# Bias and noise of a regularized energy gradient

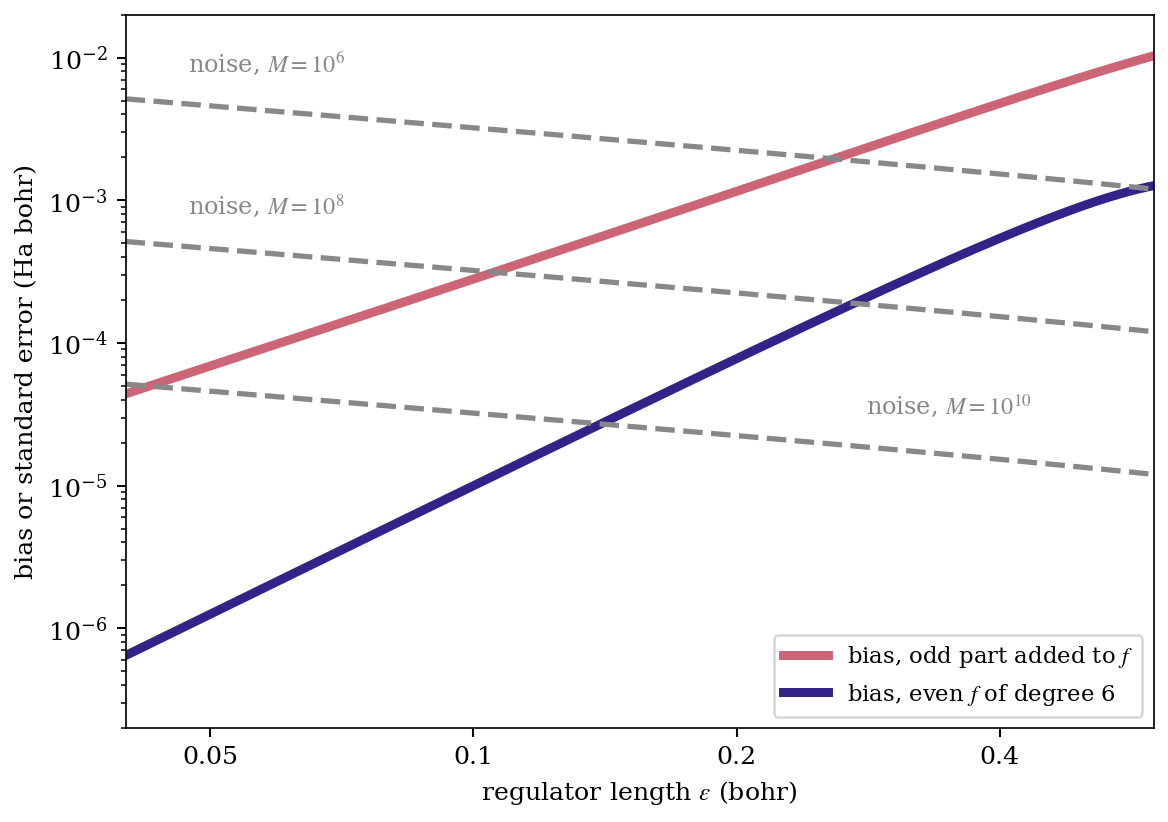

The curves are computed by numerical integration for hydrogen with a trial function $\Psi=(1-ar)e^{-br}$, which has a spherical node. The quantity sampled is $X$, whose mean is the energy gradient $dE/da$.

**1. The divergence.** Let $d$ be the signed distance to the node. Near it, $X\propto1/d^2$, while walkers arrive with density $\propto d^2$. The mean is finite, but $\langle X^2\rangle$ contains $\int d^{-2}\,\mathrm{d}d$, which diverges.

**2. The noise.** Multiply $X$ by $f(d/\varepsilon)$, which vanishes at the node and equals 1 beyond $|d|=\varepsilon$. The integral now stops near $\varepsilon$, so the variance goes as $1/\varepsilon$ and the standard error of $M$ independent samples as $\varepsilon^{-1/2}M^{-1/2}$. These are the dashed lines, drawn for the even $f$.

**3. The bias.** Let $g(d)$ be the density of walkers times $X$, which is smooth through the node. With $u=d/\varepsilon$, the mean shifts by
$$B=\varepsilon\int_{-1}^{1}(f(u)-1)\,g(\varepsilon u)\,du .$$
Expand $g$. Both regulators are built so that $\int(f-1)\,du=0$, which removes the term in $\varepsilon$. The slope of $g$ contributes $\varepsilon^2$, but only if $f$ has an odd part. The curvature contributes $\varepsilon^3$. Hence the salmon line has slope 2 and the dark blue line slope 3, until higher terms bend it at the right.

**4. A check on the crossings.** Bias equals noise where $\varepsilon^{n+1/2}\propto M^{-1/2}$, so $\varepsilon\propto M^{-1/(2n+1)}$. A hundredfold increase in $M$ should divide the crossing position by $100^{1/5}\approx2.5$ on the salmon line and by $100^{1/7}\approx1.9$ on the dark blue one. Follow each line from one dashed line to the next to test this.

**5. Telling two causes apart.** Suppose a closed code, run on another trial function with similar noise and a known gradient, shows a bias $B$ at $\varepsilon=0.4$ bohr. Either $f$ is even and $g$ is strongly curved, or an odd part has slipped into $f$. One value cannot decide, since both prefactors are unknown. The exponent can.

Repeat the run at $0.2$ bohr. An odd part that dominates the bias predicts $B/4$. An even $f$ predicts $B/8$, or nearer $B/7$ if the line bends as the dark blue one does here. Taking the harder case, the predictions differ by $B(\tfrac14-\tfrac17)\approx0.11B$.

Now budget the samples. Take $B$ from the dark blue line at $0.4$ bohr and compare $0.11B$ with the lowest dashed line at $0.2$ bohr. The difference is only two to three standard errors; $M=10^{11}$ raises it to about eight.

Smaller $\varepsilon$ would give cleaner powers, but at a steep price: for a cubic bias, halving both lengths at the same relative precision costs $2^7=128$ times as many samples.